\section{Limits and scaling of the plane-wave secular equation}

\subsection{The secular equation and its dimensionless form}

Consider one non-relativistic electron of mass $m$ in a real, bounded, local potential $V(\mathbf r)$ with the periodicity of a Bravais lattice. The primitive cell has volume $\Omega$, and $\mathbf K$, $\mathbf K'$ run over the reciprocal lattice. The conventions for the potential and for a Bloch state of wave vector $\mathbf k$ are
\begin{equation}
V_{\mathbf K}=\frac1\Omega\int_\Omega V(\mathbf r)\,e^{-i\mathbf K\cdot\mathbf r}\,d^3r,\qquad
\psi(\mathbf r)=\sum_{\mathbf K}c_{\mathbf K}\,e^{i(\mathbf k+\mathbf K)\cdot\mathbf r}.
\end{equation}
The zero of energy is fixed by $V_{\mathbf 0}=0$. Insert $\psi$ into the Schr\"odinger equation, multiply by $e^{-i(\mathbf k+\mathbf K)\cdot\mathbf r}$ and average over the cell. Orthogonality of the plane waves gives the secular equation
\begin{equation}\label{eq:sec}
\sum_{\mathbf K'}\left[T(\mathbf k+\mathbf K)\,\delta_{\mathbf K\mathbf K'}+V_{\mathbf K-\mathbf K'}\right]c_{\mathbf K'}=\varepsilon\,c_{\mathbf K},\qquad
T(\mathbf p)=\frac{\hbar^2p^2}{2m}.
\end{equation}
In Hartree atomic units the kinetic term is $|\mathbf k+\mathbf K|^2/2$. A real potential has $V_{-\mathbf K}=V_{\mathbf K}^*$, so the matrix is Hermitian.

Let $\mathbf G$ be a shortest nonzero reciprocal vector, with $V_{\mathbf G}\neq0$. Its Bragg plane, $\mathbf k\cdot\mathbf G=G^2/2$, is the set of points where the waves $\mathbf k$ and $\mathbf k-\mathbf G$ have equal kinetic energy. The point of this plane nearest the origin, $\mathbf G/2$, supplies units of wave number and energy, and with them a reduced energy $e$ and a coupling $u$:
\begin{equation}
E_G=\frac{\hbar^2G^2}{8m},\qquad e=\frac{\varepsilon}{E_G},\qquad u=\frac{|V_{\mathbf G}|}{E_G}.
\end{equation}
After division by $E_G$ the matrix in Eq.~\eqref{eq:sec} has diagonal elements $4|\mathbf k+\mathbf K|^2/G^2$ and off-diagonal elements $V_{\mathbf K-\mathbf K'}/E_G$. For a fixed shape of lattice and potential, $e$ therefore depends on $2\mathbf k/G$ and $u$. Restricting the basis to $T\le E_{\rm cut}$ adds the parameter $E_{\rm cut}/E_G$. If the lattice constant $a$ is varied and the Fourier coefficients scale as $a^{-s}$, then $E_G\propto a^{-2}$ and $u\propto a^{2-s}$. For $s<2$, compression leads toward weak coupling.

\subsection{Two waves: distance from the Bragg plane}

Retain $\mathbf K=\mathbf 0$ and $\mathbf K=-\mathbf G$, and write $T_0=T(\mathbf k)$ and $T_G=T(\mathbf k-\mathbf G)$. The determinant vanishes when $(T_0-\varepsilon)(T_G-\varepsilon)=|V_{\mathbf G}|^2$, that is, at
\begin{equation}\label{eq:two}
\varepsilon_\pm=\frac{T_0+T_G}{2}\pm\sqrt{\frac{(T_0-T_G)^2}{4}+|V_{\mathbf G}|^2}.
\end{equation}
On the plane $T_0=T_G$, and the gap is $2|V_{\mathbf G}|$. With $V_{\mathbf G}=|V_{\mathbf G}|e^{i\varphi}$, the two states there have densities proportional to $1\pm\cos(\mathbf G\cdot\mathbf r+\varphi)$. The upper state is concentrated at the maxima of the potential component $2|V_{\mathbf G}|\cos(\mathbf G\cdot\mathbf r+\varphi)$, and the lower state at its minima.

Put $\mathbf k=\mathbf G/2+q\,\mathbf G/G+\mathbf k_\perp$, with $\mathbf k_\perp$ perpendicular to $\mathbf G$, and define $x=2q/G$ and $y=2k_\perp/G$. The two reduced kinetic energies are $(1\pm x)^2+y^2$, so that
\begin{equation}\label{eq:red}
e_\pm=1+x^2+y^2\pm\sqrt{4x^2+u^2}.
\end{equation}
By the Hellmann--Feynman theorem the weights of the two waves in a state are $\partial\varepsilon/\partial T_0$ and $\partial\varepsilon/\partial T_G$. The smaller weight is
\begin{equation}\label{eq:w}
w=\frac12\left(1-\frac{2|x|}{\sqrt{4x^2+u^2}}\right).
\end{equation}
Both $w$ and the splitting divided by $2u$ are functions of the single ratio $|x|/x_c$, where
\begin{equation}\label{eq:xc}
x_c=\frac u2,\qquad q_c=\frac G2\,x_c=\frac{2m|V_{\mathbf G}|}{\hbar^2G}.
\end{equation}
At this crossover the splitting is $\sqrt2$ times its value on the plane, and $w=(1-1/\sqrt2)/2$.

\paragraph{Near regime, $|x|\ll x_c$.} Expansion in $x/u$ gives
\begin{equation}
e_\pm=1\pm u+y^2+\left(1\pm\frac2u\right)x^2\mp\frac{2x^4}{u^3}+O\!\left(\frac{x^6}{u^5}\right),
\end{equation}
and $w\simeq1/2-|x|/u$. The states are close to standing waves. Their masses normal to the plane, defined by $1/m_\pm=\hbar^{-2}\partial^2\varepsilon_\pm/\partial q^2$ at $q=0$, obey
\begin{equation}\label{eq:mass}
\frac{m}{m_\pm}=1\pm\frac2u .
\end{equation}
For $u\ll1$ the masses tend to $\pm mu/2$. The quartic term has relative size $x^2/u^2$ against the term $2x^2/u$, so the parabolic region shrinks in proportion to the gap.

\paragraph{Far regime, $|x|\gg x_c$.} Expansion in $u/x$ gives
\begin{equation}\label{eq:far}
e_\pm=(1\pm|x|)^2+y^2\pm\frac{u^2}{4|x|}\mp\frac{u^4}{64|x|^3}+O\!\left(\frac{u^6}{|x|^5}\right),
\end{equation}
and $w\simeq u^2/(16x^2)$. The states are close to single plane waves, and the leading shift is the second-order term $\pm|V_{\mathbf G}|^2/|T_0-T_G|$. The square root in Eq.~\eqref{eq:red} has branch points at $x=\pm ix_c$. The near series therefore converges for $|x|<x_c$ and the far series for $|x|>x_c$.

\paragraph{Inside the gap.} Setting $x=i\xi$ and $y=0$ in Eq.~\eqref{eq:red} gives evanescent solutions with
\begin{equation}
(e-1+\xi^2)^2+4\xi^2=u^2 .
\end{equation}
For real $e$ this requires $|\xi|\le u/2$, with equality at $e=1-u^2/4$. The length $1/q_c$ is thus also the shortest decay length of the amplitude of these solutions.

\subsection{The omitted waves}

Let $P$ denote the retained pair and $Q$ all other waves. Solving the $Q$ rows of Eq.~\eqref{eq:sec} and substituting into the $P$ rows gives the $2\times2$ matrix $H_{PP}+H_{PQ}(\varepsilon-H_{QQ})^{-1}H_{QP}$. Let $\Delta$ be the distance from $\varepsilon$ to the nearest omitted kinetic energy, and let $V_{\max}=\max|V(\mathbf r)|$. For $V_{\max}<\Delta$ the inverse has a convergent geometric expansion in the potential. For $\mathbf K_1,\mathbf K_2$ in $P$ it gives
\begin{equation}\label{eq:eff}
H^{\rm eff}_{\mathbf K_1\mathbf K_2}=H_{\mathbf K_1\mathbf K_2}+\sum_{\mathbf K\in Q}\frac{V_{\mathbf K_1-\mathbf K}\,V_{\mathbf K-\mathbf K_2}}{\varepsilon-T(\mathbf k+\mathbf K)}+\dots,
\end{equation}
with a remainder of norm at most $V_{\max}^3/[\Delta(\Delta-V_{\max})]$. At fixed shape of the potential and fixed $\Delta/E_G$, the sum is of order $u^2E_G$. Equation~\eqref{eq:two} thus gives the leading term of the gap under the premises $u\ll1$ and $\Delta\gg|V_{\mathbf G}|$. The next two subsections relax these premises in turn.

\subsection{One cosine: weak coupling, strong coupling and cutoff}

Take $V(\mathbf r)=2|V_{\mathbf G}|\cos(\mathbf G\cdot\mathbf r)$. The transverse motion separates, and we take its wave vector to be zero. With $z=\mathbf G\cdot\mathbf r/2$, the states at $\mathbf k=\mathbf G/2$ obey
\begin{equation}
-\psi''+2u\cos(2z)\,\psi=e\,\psi,\qquad \psi(z+\pi)=-\psi(z).
\end{equation}
A state of parity $\sigma=\pm1$ has amplitudes $b_j$ and $\sigma b_j$ on the waves $e^{i(2j+1)z}$ and $e^{-i(2j+1)z}$, with $j\ge0$. The secular equation becomes
\begin{equation}\label{eq:rec}
\begin{aligned}
(1+\sigma u-e)\,b_0+u\,b_1&=0,\\
[(2j+1)^2-e]\,b_j+u\,(b_{j-1}+b_{j+1})&=0\qquad(j\ge1).
\end{aligned}
\end{equation}
From here on, $g$ denotes the separation of the two lowest levels in units of $E_G$.

\paragraph{Weak coupling.} Eliminating $b_1$ gives $e=1+\sigma u-u^2/(9-e)+O(u^4)$. Inserting $e\simeq1+\sigma u$ on the right yields
\begin{equation}\label{eq:weak}
e_\sigma=1+\sigma u-\frac{u^2}{8}-\frac{\sigma u^3}{64}+O(u^4),\qquad
g\simeq2u\left(1-\frac{u^2}{64}\right).
\end{equation}
The second-order shift is the same for both parities, because no omitted wave couples to both members of the pair. The relative correction to the gap is therefore quadratic in $u$.

\paragraph{Strong coupling.} About a minimum, with $\zeta=z-\pi/2$, the potential is $-2u+4u\zeta^2-\frac43u\zeta^4+\dots$. The quadratic term gives oscillator levels $2(2n+1)\sqrt u$ above the minimum and a ground state proportional to $\exp(-\sqrt u\,\zeta^2)$. For $u\gg1$ its width, of order $u^{-1/4}$, is small against the period, and the low levels, $n\ll\sqrt u$, follow from an expansion about one well. The oscillator average $\langle\zeta^4\rangle=3(2n^2+2n+1)/(16u)$ gives
\begin{equation}\label{eq:strong}
\begin{aligned}
e_n&=-2u+2(2n+1)\sqrt u-\frac{2n^2+2n+1}{4}+O(u^{-1/2}),\\
g&=4\sqrt u-1+O(u^{-1/2}).
\end{aligned}
\end{equation}
The remainder comes from the $\zeta^6$ term in first order and the $\zeta^4$ term in second order. In physical units the gap changes from $2|V_{\mathbf G}|$, which is independent of the mass, to the oscillator quantum $4\sqrt{|V_{\mathbf G}|E_G}$. The two leading forms cross at $u=4$. Table~\ref{tab:cos} compares the expansions with the eigenvalues of Eq.~\eqref{eq:sec} in the 40 waves of lowest kinetic energy.

How does the gap pass from the two-wave value to the oscillator quantum? The figure shows $g$ at $\mathbf k=\mathbf G/2$ in this basis against $u$ on logarithmic axes: it follows $2u$ at weak coupling and bends over toward $4\sqrt u-1$, which it approaches much sooner than the leading form $4\sqrt u$. At $u=4$, where the two leading forms cross, both give $g=8$ and overestimate the computed gap of 6.58.

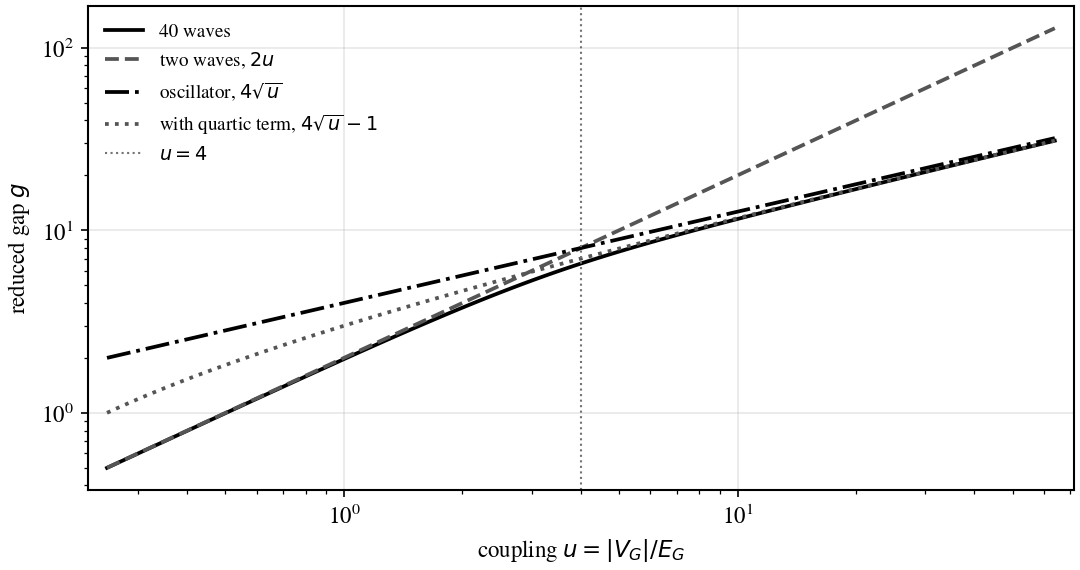

\begin{table}[ht]
\centering
\caption{Reduced gap $g$ of the cosine potential.}\label{tab:cos}
\begin{tabular}{ccccc}
\hline
$u$ & two waves & Eq.~\eqref{eq:weak} & Eq.~\eqref{eq:strong} & 40 waves\\
\hline
$1/4$ & 0.500 & 0.500 & -- & 0.500\\
$1$ & 2.000 & 1.969 & 3.000 & 1.969\\
$4$ & 8.000 & 6.000 & 7.000 & 6.577\\
$16$ & 32.000 & -- & 15.000 & 14.923\\
\hline
\end{tabular}
\end{table}

\paragraph{Cutoff.} A basis of $2M$ waves retains $j\le M-1$ and has $E_{\rm cut}=(2M-1)^2E_G$. For $u\ll1$, Eq.~\eqref{eq:rec} gives $b_j\simeq-u\,b_{j-1}/[4j(j+1)]$, and hence $b_j/b_0\simeq(-u)^j/[4^j\,j!\,(j+1)!]$. Restoring the coupling to $j=M$ lowers either level, in second order, by
\begin{equation}\label{eq:cut}
\delta e\simeq\frac{u^2(b_{M-1}/b_0)^2}{4M(M+1)}=\frac{4M(M+1)\,u^{2M}}{16^M\,[M!\,(M+1)!]^2}.
\end{equation}
This is the leading truncation error. For $M=1$ it reproduces the term $u^2/8$ in Eq.~\eqref{eq:weak}, and each further pair of waves adds a factor proportional to $u^2$. For $u\gg1$ the Fourier transform of the Gaussian ground state gives $b_j^2\propto\exp[-(2j+1)^2/(2\sqrt u)]$. Convergence then requires $E_{\rm cut}\gg2\sqrt u\,E_G$, so the number of waves needed grows as $u^{1/4}$.

\subsection{The point N of a body-centred cubic lattice}

The model of sodium used here assumes a body-centred cubic lattice of cube edge $a$, with one conduction electron per atom. Its potential is assumed to have the real coefficient $V_{110}$ on the twelve shortest reciprocal vectors, with the origin on an atom, and zero on all others. Coordinates of wave vectors are given in units of $2\pi/a$. The twelve vectors are the permutations of $(\pm1,\pm1,0)$, and the choice $\mathbf G=(1,1,0)$ puts $\mathbf G/2$ at $\mathrm N=(\frac12,\frac12,0)$. Then
\begin{equation}
G=\frac{2\sqrt2\,\pi}{a},\qquad E_G=\frac{\pi^2\hbar^2}{ma^2},\qquad v=\frac{V_{110}}{E_G},\qquad u=|v|,
\end{equation}
and a wave with coordinates $\mathbf p$ has reduced kinetic energy $2p^2$.

\paragraph{Gap at N.} The retained pair is $\pm(\frac12,\frac12,0)$. Besides its partner, the wave $(\frac12,\frac12,0)$ couples to eleven waves:
\begin{center}
\begin{tabular}{lcc}
\hline
waves & number & $T/E_G$\\
\hline
$(\frac12,-\frac12,\pm1)$, $(-\frac12,\frac12,\pm1)$ & 4 & 3\\
$(\frac32,-\frac12,0)$, $(-\frac12,\frac32,0)$ & 2 & 5\\
$(\frac32,\frac12,\pm1)$, $(\frac12,\frac32,\pm1)$ & 4 & 7\\
$(\frac32,\frac32,0)$ & 1 & 9\\
\hline
\end{tabular}
\end{center}
At $e=1$ the diagonal sum in Eq.~\eqref{eq:eff} is $-(\frac42+\frac24+\frac46+\frac18)v^2=-\frac{79}{24}v^2$, and by inversion symmetry it is the same for the partner. The four waves of the first row are those that couple to both members of the pair. They change the off-diagonal element from $v$ to $v-2v^2$. The states even and odd under inversion therefore lie at
\begin{equation}\label{eq:levels}
e_{\rm even}=1+v-\frac{127}{24}v^2+O(v^3),\qquad
e_{\rm odd}=1-v-\frac{31}{24}v^2+O(v^3),
\end{equation}
and the gap is
\begin{equation}\label{eq:gapN}
gE_G=2|V_{110}|\left[1-2v+O(v^2)\right].
\end{equation}
The relative correction is linear in the coupling, whereas that in Eq.~\eqref{eq:weak} is quadratic. The linear term arises because $\mathbf G$ is a sum of two other vectors of the set of twelve, as in $(1,1,0)=(1,0,1)+(0,1,-1)$. At weak coupling a positive $V_{110}$ puts the odd state lowest and makes the gap smaller than $2|V_{110}|$. A negative $V_{110}$ puts the even state lowest and makes the gap larger. The correction equals the leading term in magnitude at $u=1/2$.

\paragraph{Masses at N.} A displacement along $\mathbf G$ adds $2x\hat p+x^2$ to the reduced matrix. Here $\hat p$ is diagonal, and its elements are the components along $\mathbf G$ of the wave vectors at N, in units of $G/2$. Its expectation values in the even and odd states vanish by parity. Its element between them has magnitude $1+O(v^2)$, because their first-order admixtures lie outside the pair, and its elements to higher states are $O(v)$. Second-order perturbation theory in $x$ gives
\begin{equation}\label{eq:massN}
\frac{m}{m_\pm}=1\pm\frac4g+O(u)=1\pm\left(\frac2u+4\,\mathrm{sgn}\,v\right)+O(u).
\end{equation}
The term $2/u$ of Eq.~\eqref{eq:mass} survives, while the omitted waves change its constant term.

\paragraph{From N toward the zone centre.} On the line $\mathbf k=(1+x)(\frac12,\frac12,0)$ with $-1\le x<0$, adding one of the twelve vectors changes the reduced kinetic energy by $4+2l(1+x)$. The integer $l$ is the sum of the first two coordinates of that vector. It takes the values $-2,-1,0,1,2$ with multiplicities $1,4,2,4,1$. For $|x|\gg x_c$ the lowest level is, to second order,
\begin{equation}\label{eq:line}
\begin{aligned}
e&=(1+x)^2-u^2\left[\frac{1}{4|x|}+R(x)\right],\\
R(x)&=\frac{2}{1-x}+\frac12+\frac{2}{3+x}+\frac{1}{4(2+x)}.
\end{aligned}
\end{equation}
The first term in the bracket is the two-wave shift of Eq.~\eqref{eq:far}, and $R$ collects the other eleven waves, with $R(0)=79/24$. The two terms are equal at $|x|=x_o=0.0789$, independently of $u$. For $u\ll2x_o$, one Bragg plane thus supplies most of the second-order shift in the range $x_c\ll|x|<x_o$.

\paragraph{Along the Bragg plane.} On the line $\mathbf k=(\frac12,\frac12,t)$, which runs from N to the zone corner at $t=\frac12$, the waves $(\frac12,-\frac12,t-1)$ and $(-\frac12,\frac12,t-1)$ lie above the pair by $d=2(1-2t)$ in units of $E_G$. The premise $\Delta\gg|V_{\mathbf G}|$ therefore fails near the corner at any coupling. Retain all four waves, any two of which are coupled by $v$, and measure reduced energies from $T_0/E_G$. The antisymmetric combinations within the two pairs decouple, with energies $-v$ and $d-v$. The symmetric combinations have diagonal elements $v$ and $d+v$ and are coupled by $2v$, so their energies are $v+d/2\pm\sqrt{d^2/4+4v^2}$. The two lowest levels are separated by
\begin{equation}\label{eq:four}
g=\left|2v+\frac d2-\sqrt{\frac{d^2}{4}+4v^2}\right|,
\end{equation}
with the limits
\begin{equation}
g\simeq
\begin{cases}
\left|2v-4v^2/d\right|, & d\gg4u,\\
\left|2(v-u)+d/2-d^2/(16u)\right|, & d\ll4u.
\end{cases}
\end{equation}
At N, where $d=2$, the first line contains a correction $-2v^2$. The mirror-image pair with third coordinate $t+1$ contributes the same amount there, and together they reproduce Eq.~\eqref{eq:gapN}. At the corner the four-wave gap closes for $v>0$, leaving a triple level at $-v$ and a single level at $3v$. For $v<0$ it tends to $4u$. The crossover $d=4u$ lies at $t=\frac12-u$, so the four-wave regime occupies a fraction $2u$ of the line. For $v>0$ the gap at this crossover is $2-\sqrt2$ times the two-wave value.

\subsection{Numbers for the sodium model}

Assume $a=4.2$~\AA{} and $V_{110}=0.25$~eV, and take $m$ to be the free-electron mass. All results below belong to this model. The scales are $G=2.12$~\AA$^{-1}$ and $E_G=4.26$~eV, and the coupling is $v=0.0586$.

Table~\ref{tab:N} lists the levels at N. Its last row solves Eq.~\eqref{eq:sec} in the 36 waves $(n_1+\frac12)(1,1,0)+n_2(1,0,1)+n_3(0,1,1)$ with integers $-2\le n_1\le1$ and $|n_2|,|n_3|\le1$. This basis contains the pair and every wave coupled directly to it. The upper level lies $\Delta=8.35$~eV below the nearest omitted kinetic energy $3E_G$. Since $V_{\max}=12V_{110}=3$~eV, the convergence condition of Eq.~\eqref{eq:eff} is met.

\begin{table}[ht]
\centering
\caption{Levels and gap of the sodium model at N, in eV.}\label{tab:N}
\begin{tabular}{lccc}
\hline
 & odd & even & gap\\
\hline
two waves, Eq.~\eqref{eq:two} & 4.013 & 4.513 & 0.500\\
second order, Eq.~\eqref{eq:levels} & 3.994 & 4.436 & 0.441\\
36 waves & 3.995 & 4.439 & 0.444\\
\hline
\end{tabular}
\end{table}

The 36-wave gap is 11.1\% below $2V_{110}$, against 11.7\% from the term $2v$ in Eq.~\eqref{eq:gapN}. Including that term reduces the difference from the 36-wave gap by more than a factor of ten. The two-wave masses are $m_+/m=0.0285$ and $m_-/m=-0.0302$. The last form of Eq.~\eqref{eq:massN} changes them to $0.0256$ and $-0.0269$.

The crossover normal to the plane lies at $x_c=0.0293$, or $q_c=0.0310$~\AA$^{-1}$. The shortest two-wave decay length in the gap is $1/q_c=32.2$~\AA, which is 7.7 cube edges. Along the plane, the four-wave regime covers the last 11.7\% of the line from N to the corner, and Eq.~\eqref{eq:four} gives a gap of 0.293~eV where that regime begins.

With two spin states and electron density $2/a^3$, the free-electron Fermi sphere has radius $k_F=(6\pi^2)^{1/3}/a=0.928$~\AA$^{-1}$ and energy $E_F=3.28$~eV. It meets the line from the zone centre to N at
\begin{equation}
x_F=\frac{2k_F}{G}-1=\left(\frac{9}{2\pi^2}\right)^{1/6}-1=-0.123,
\end{equation}
independently of $a$. Since $|x_F|/x_c=4.18$, this point is on the far side of the crossover, and Eq.~\eqref{eq:w} gives a weight of 1.37\% for the second wave. Equation~\eqref{eq:red} lowers the level there by 29.5~meV, and the leading term of Eq.~\eqref{eq:far} by 29.9~meV. Because $|x_F|>x_o$, the other eleven waves in Eq.~\eqref{eq:line} contribute more, namely 45.6~meV.

If the Fermi level is held at its free-electron value, the lower two-wave edge $E_G(1-u)$ reaches it at $u=1-E_F/E_G=0.230$. This corresponds to $|V_{110}|=0.982$~eV, or 3.9 times the assumed value. At the assumed value the lower two-wave edge lies 0.732~eV above $E_F$.